ASPECT-RATIO SCALING AND COLLAPSE OF DEPTH-TIME CURVES

1. Premises and conventions

A trench has vertical sidewalls and a flat bottom. Its width is w, its depth at time t is h(t), and its aspect ratio is a = h/w. The letter a is the running aspect ratio; A is the aspect ratio reached at the end of an etch of duration t.

(P1) The width w of a trench stays constant in depth and time.

(P2) Etching starts at t = 0 with h = 0. The mask has zero thickness, so the aspect ratio also starts at zero.

(P3) The local rate at the trench bottom is

  dh/dt = R0 f(h/w).   (1)

R0 > 0 is constant in time and common to all trenches. The function f is the same for all widths, so w enters the rate through h/w alone.

(P4) f is continuous, with f(0) = 1 and 0 < f(a) ≤ 1 for a ≥ 0. Hence R0 is the rate at zero depth.

(P5) Where stated, f is also strictly decreasing.

Two rates must be kept apart. The instantaneous rate is dh/dt. The mean rate is V = h/t, the final depth divided by the whole etch time.

Claim. Under P1 to P4, h/w is one function of R0 t/w for all widths, and V/R0 is one function of the final aspect ratio A.

2. Removing the width from the equation

Define the scaled time

  τ = R0 t/w.   (2)

R0 t is a length, so τ is a pure number. It is the aspect ratio that the trench would reach if its rate stayed at R0.

Since w is constant, da/dt = (1/w) dh/dt = (R0/w) f(a). Also dt/dτ = w/R0. The chain rule gives

  da/dτ = (da/dt)(dt/dτ) = (R0/w) f(a) · (w/R0) = f(a),  a(0) = 0.   (3)

Neither w nor R0 is left in the equation, and neither is in the initial condition. Both facts are needed: an equation free of w with a start value that depends on w would still have solutions that differ from width to width.

3. Solving for the aspect ratio

Define

  G(A) = ∫₀ᴬ da/f(a).   (4)

Let a(τ) be any solution of (3). Then

  d/dτ G(a(τ)) = G′(a) da/dτ = (1/f(a)) f(a) = 1.

Integration from τ = 0, where G(0) = 0, gives

  G(A) = τ.   (5)

It remains to invert (5).

- G′ = 1/f > 0, so G is strictly increasing and takes each of its values once.
- f ≤ 1 gives 1/f ≥ 1, hence G(A) ≥ A. G therefore grows without bound and reaches every τ ≥ 0.

So G has an inverse Φ, defined for all τ ≥ 0, and

  h/w = Φ(R0 t/w).   (6)

Conversely, Φ does solve (3): Φ′(τ) = 1/G′(Φ) = f(Φ), with Φ(0) = 0. The solution exists and is unique. This proves the first half of the claim.

Written for the depth, (6) is h(t, w) = w Φ(R0 t/w). Multiply t and w by the same factor λ > 0. The argument of Φ is unchanged and the prefactor gains λ:

  h(λt, λw) = λ h(t, w).   (7)

A trench twice as wide, etched twice as long, becomes twice as deep. Its cross-section is an enlarged copy of the first one.

4. The mean rate

From h = wA and t = wτ/R0,

  V = h/t = wA · R0/(wτ) = R0 A/τ.

Insert τ = G(A) from (5):

  V/R0 = g(A),  g(A) = A/G(A).   (8)

The width has cancelled. This proves the second half of the claim. As A → 0, G(A)/A → G′(0) = 1, so g(0) = 1.

Equation (8) can be read as an average in two ways.

Over aspect ratio:

  1/g(A) = (1/A) ∫₀ᴬ da/f(a).   (9)

The reciprocal mean rate is the plain average of the reciprocal local rate. Thus g is the harmonic mean of f over the aspect ratios passed through.

Over time: integrating (3) from 0 to τ gives A = ∫₀^τ f(a(s)) ds, so

  g = A/τ = (1/τ) ∫₀^τ f(a(s)) ds.

This is the arithmetic mean of f over time. The two averages agree because the time spent in an interval da is proportional to da/f(a).

Consequence for plotting. Take many widths at one time, or one width at many times. Every pair (h/w, h/t) lies on the curve V = R0 g(A). At fixed t > 0, τ runs through all positive values as w does, and so does A. One etch of sufficiently varied widths therefore traces the same curve as a series of timed etches of one width.

If R0 differs between two runs while f stays the same, V itself falls on two curves. The ratio V/R0 still falls on one.

5. Recovering the local rate from the mean rate

By (8), G(A) = A/g(A). Differentiate and use G′ = 1/f:

  1/f = d/dA (A/g) = (g − A g′)/g²,

  f(A) = g²/(g − A g′).   (10)

Here g′ = dg/dA. A collapsed curve of mean rates thus determines the local rate law.

The argument also runs backwards. Suppose that all trenches start at h = 0 and that h/t = R0 g(h/w) holds for every width and depth, with g positive and differentiable. Then

  t = h/(R0 g(h/w)) = (w/R0) · A/g(A).

At fixed w, dA/dh = 1/w, so

  dt/dh = (1/R0) d/dA (A/g).

The right side depends on h and w through A alone. If it is positive, its reciprocal is a local rate of the form R0 f(h/w), with f given by (10). For such curves, collapse of the mean rate and a local rate that depends on aspect ratio alone are equivalent statements.

6. Ordering when the local rate falls with depth

Now use P5. The function 1/f rises strictly from 1 at a = 0 to 1/f(A) at a = A. Its average lies strictly between these end values. By (9), for A > 0,

  1 < 1/g(A) < 1/f(A),  so  f(A) < g(A) < 1.   (11)

The mean rate is larger than the rate at the moment when etching stops. The mean retains the faster start.

Rearranging (10) gives

  A g′ = g − g²/f = g (1 − g/f).

By (11), g/f > 1, so g′ < 0. The mean rate falls strictly with final aspect ratio.

Compare two widths at the same time. The narrower trench has the larger τ = R0 t/w. Since Φ is increasing, it has the larger A. Since g is decreasing, it has the smaller V, hence the smaller h = Vt. The narrower trench is shallower, yet its aspect ratio is higher.

Compare two widths at a common depth D. From (8), the time needed is

  t_D = D/(R0 g(D/w)).   (12)

The narrower trench has the larger D/w, the smaller g and therefore the longer time.

7. Shallow trenches: the factor of two

Let f have the expansion f(a) = 1 − c a + O(a²) near a = 0. Then, step by step,

  1/f = 1 + c a + O(a²),
  G(A) = A + c A²/2 + O(A³),
  g(A) = A/G(A) = 1 − c A/2 + O(A²).   (13)

The mean-rate curve starts with half the slope of the local-rate curve. Reading g as if it were f would therefore halve the coefficient c.

Inverting G(A) = τ to the same order gives A = τ − c τ²/2 + O(τ³). Multiplying by w,

  h = R0 t − c (R0 t)²/(2w) + w O(τ³).

The first term is the same for all widths. The leading loss of depth is proportional to 1/w and to t².

8. What the start condition does

Replace the mask of zero thickness by one of constant thickness m, with openings of the same width w. Let the rate depend on the total aspect ratio

  a = (m + h)/w,  a₀ = m/w at t = 0.

R0 remains the rate at zero total aspect ratio. Since m and w are constant, da/dτ = f(a) still holds, but integration now starts at a₀:

  τ = G(A) − G(a₀),  h = w (A − a₀).

The mean rate becomes

  V/R0 = (A − a₀)/(G(A) − G(a₀)).   (14)

Its reciprocal is the average M of 1/f over the interval from a₀ to A. Differentiate M at fixed A:

  ∂M/∂a₀ = (M − 1/f(a₀))/(A − a₀).

Under P5, 1/f is smallest at a₀, so M > 1/f(a₀) and the derivative is positive. At the same total final aspect ratio, the trench with the larger a₀ has the smaller mean rate.

With one mask thickness for all widths, a₀ = m/w differs between trenches. Then (14) gives a separate curve for each width. If m is proportional to w, a₀ is common and the curves merge again. This is the role of P2: it gives every trench the same initial aspect ratio.

9. A rate law from neutral transport

A specific f follows from a flux balance for a neutral reactant. The premises are:

- Particles cross the trench without colliding with each other, in a time so short that h is constant meanwhile.
- The flux J enters uniformly over the opening, with directions distributed by the cosine law.
- Sidewalls re-emit every particle by the cosine law and consume none.
- The bottom consumes an arriving particle with probability S, where 0 < S ≤ 1, and re-emits the rest by the cosine law. The flux is treated as uniform over the bottom.
- A fixed volume of solid is removed per particle consumed. Ion supply does not limit the rate.

Let K(a) be the probability that a particle entering at the opening reaches the bottom before it leaves again. The trench is mirror-symmetric about its mid-depth plane. A particle emitted at the bottom therefore escapes with the same probability K and returns to the bottom with probability 1 − K.

Let J_b be the total flux arriving at the bottom. It consists of first arrivals and returning particles:

  J_b = K J + (1 − K)(1 − S) J_b.

Solve for J_b:

  J_b/J = K/[1 − (1 − K)(1 − S)] = K/(K + S − KS).   (15)

The etch rate is proportional to S J_b. At a = 0, K = 1 and J_b = J. So f = J_b/J. Dividing numerator and denominator by K gives

  1/f = 1 + S (1/K − 1).   (16)

Now choose the model form K(a) = 1/(1 + βa), with an assumed coefficient β > 0. Then 1/K − 1 = βa and

  f(a) = 1/(1 + κa),  κ = Sβ.   (17)

This f satisfies P4 and P5. Integration is elementary:

  G(A) = ∫₀ᴬ (1 + κa) da = A + κA²/2.   (18)

Setting G(A) = τ gives the quadratic κA²/2 + A − τ = 0. Its nonnegative root is

  A = [√(1 + 2κτ) − 1]/κ.   (19)

The mean rate follows from (8) and (18):

  V/R0 = 1/(1 + κA/2).   (20)

Compare (17) and (20): the mean rate has the form of the local rate with κ replaced by κ/2. This agrees with (13), since here c = κ.

In the limit κτ → ∞, (19) gives A/√(2τ/κ) → 1. The depth then approaches √(2 R0 w t/κ) in ratio: it grows as the square root of time and of width.

For a common depth D, (12) becomes

  t_D = (D/R0) [1 + κD/(2w)].   (21)

10. A second rate law, same collapse

Change the sidewalls: let them consume every particle that hits them. Take the trench as infinitely long and the gas flux as cosine-distributed. A particle re-emitted by the bottom then either leaves or is lost at a wall. The bottom receives direct flux alone. Let it stay flat and advance at a rate proportional to its mean flux.

Measure lengths in units of w. An element dξ dη of the opening lies at horizontal offsets ξ and η and at height a above a bottom point. Its distance r obeys r² = ξ² + η² + a². The cosines at both ends equal a/r, so its share of J at the bottom point is

  a² dξ dη/[π (ξ² + η² + a²)²].

Integrate along the trench, using ∫ dη/(η² + ρ²)² = π/(2ρ³) over all η, with ρ² = ξ² + a². What remains is a² dξ/[2(ξ² + a²)^(3/2)]. Its integral from 0 to x is x/[2√(x² + a²)].

A bottom point at distance x from one wall sees opening strips of width x on one side and 1 − x on the other. Its share of J is the sum of the two corresponding terms. Averaged over x from 0 to 1, the two terms are equal, so

  f(a) = ∫₀¹ x dx/√(x² + a²) = √(1 + a²) − a.   (22)

Since (√(1 + a²) − a)(√(1 + a²) + a) = 1, the reciprocal is 1/f = √(1 + a²) + a. Hence

  G(A) = ½ [A√(1 + A²) + asinh A + A²].   (23)

The mean rate is again V/R0 = A/G(A), a function of A alone, but a different one from (20). Both transport models collapse. Collapse as such therefore does not identify the transport mechanism. The shape of the collapsed curve determines the local rate law f through (10).

11. Numerical illustration: polysilicon trenches in an HBr plasma

Model system. Polysilicon trenches of widths 50, 100, 200 and 300 nm are etched together for 120 s in an HBr plasma. The mask has zero thickness. A neutral reactant from the plasma limits the rate as in section 9.

Assumed parameters: R0 = 3 nm/s, S = 0.4, β = 0.5. They give κ = Sβ = 0.200. The results below are those of this model.

Steps for the narrowest trench:

  τ = R0 t/w = 7.20
  1 + 2κτ = 3.88
  A = [√(1 + 2κτ) − 1]/κ = 4.85
  h = wA = 242 nm
  V = h/t = 2.02 nm/s

The collapsed curve (20) gives the same mean rate from A: R0/(1 + κA/2) = 2.02 nm/s. The instantaneous rate at the end is R0/(1 + κA) = 1.52 nm/s, below the mean as (11) requires.

All four trenches after the same time:

w (nm) | τ | A | h (nm) | V (nm/s) | final dh/dt (nm/s)
50 | 7.20 | 4.85 | 242 | 2.02 | 1.52
100 | 3.60 | 2.81 | 281 | 2.34 | 1.92
200 | 1.80 | 1.56 | 311 | 2.60 | 2.29
300 | 1.20 | 1.08 | 325 | 2.71 | 2.47

Down the table the depth rises and the aspect ratio falls, in the order derived in section 6.

The final aspect ratio A is varied in the plot of the mean rate (20) and the instantaneous rate at the end of the etch, with R0 = 3 nm/s and κ = 0.200 held fixed. The mean rates of all four trenches after 120 s, marked as points, lie on the single curve V = R0 g(A). The instantaneous rate starts from the same value at zero aspect ratio but falls faster and stays below the mean.

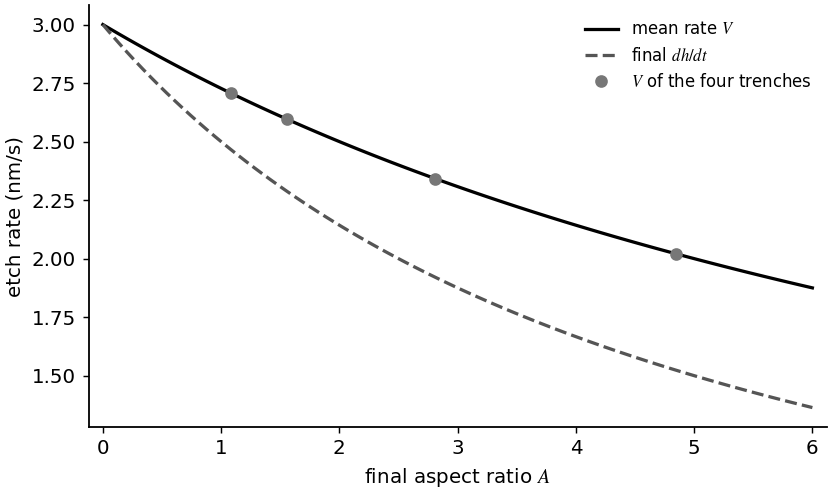

Collapse between different widths and times. Etch the widest trench longer by the ratio of the widest to the narrowest width, that is, for 720 s. Its τ then equals that of the narrowest trench after 120 s. Integrating its own rate equation gives a depth of 1450 nm, an aspect ratio of 4.85 and a mean rate of 2.02 nm/s. Aspect ratio and mean rate match the first row of the table. The two etches are one point on the collapsed curve.

Time to a common depth. For the narrowest trench to reach the 325 nm that the widest one attains in 120 s, (21) gives 179 s, which is 58.6 s more than the widest trench needs.